# Match the positron to its electron

Cover the energies in the labels. Using only the flat left ends of the curves, decide which electron has the same energy as the positron, and find that energy. Either panel will do.

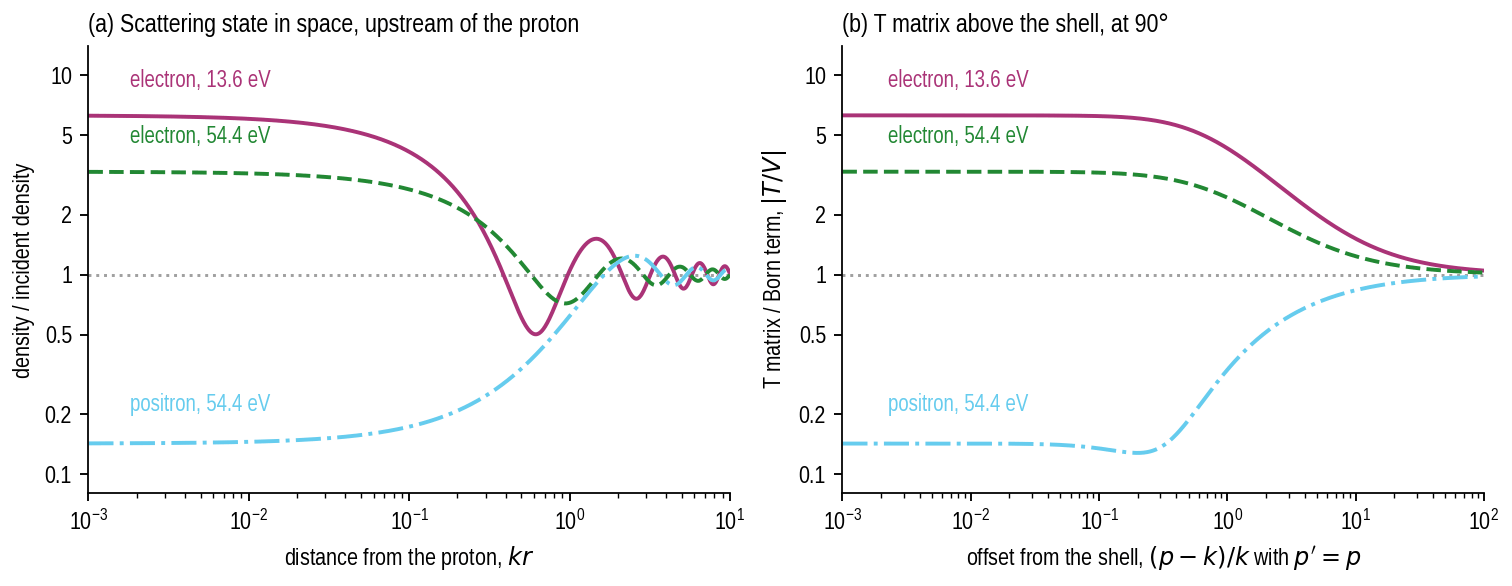

**Reasoning.** The curves are exact solutions for a nonrelativistic, spinless particle and a fixed point proton. At the proton, the relative density is

$$D=\frac{2\pi\eta}{e^{2\pi\eta}-1},\qquad |\eta|=\sqrt{13.6\ \text{eV}/E},$$

with $\eta$ negative for attraction. At equal energy, the electron and positron plateaus therefore have the ratio $R=e^{2\pi|\eta|}$, and the positron's must lie at $\ln R/(R-1)$.

Magenta over blue gives $R\approx44$, which demands a positron plateau near 0.09, below the lowest labelled tick. Green over blue gives $R\approx23$; work out the height this demands and compare it with the blue curve. The matching pair has $|\eta|=\ln 23/2\pi\approx0.5$, so $E\approx13.6/0.5^2\approx54$ eV.

Panel (b) gives the same answer from momentum space. There $|T/V|$ is an amplitude ratio, not a squared one, yet it levels off at a density. As the incoming and outgoing momenta $p,p'$ approach the on-shell value $k$ from above, each contributes a factor $\sqrt D$, the relative wave amplitude at the proton.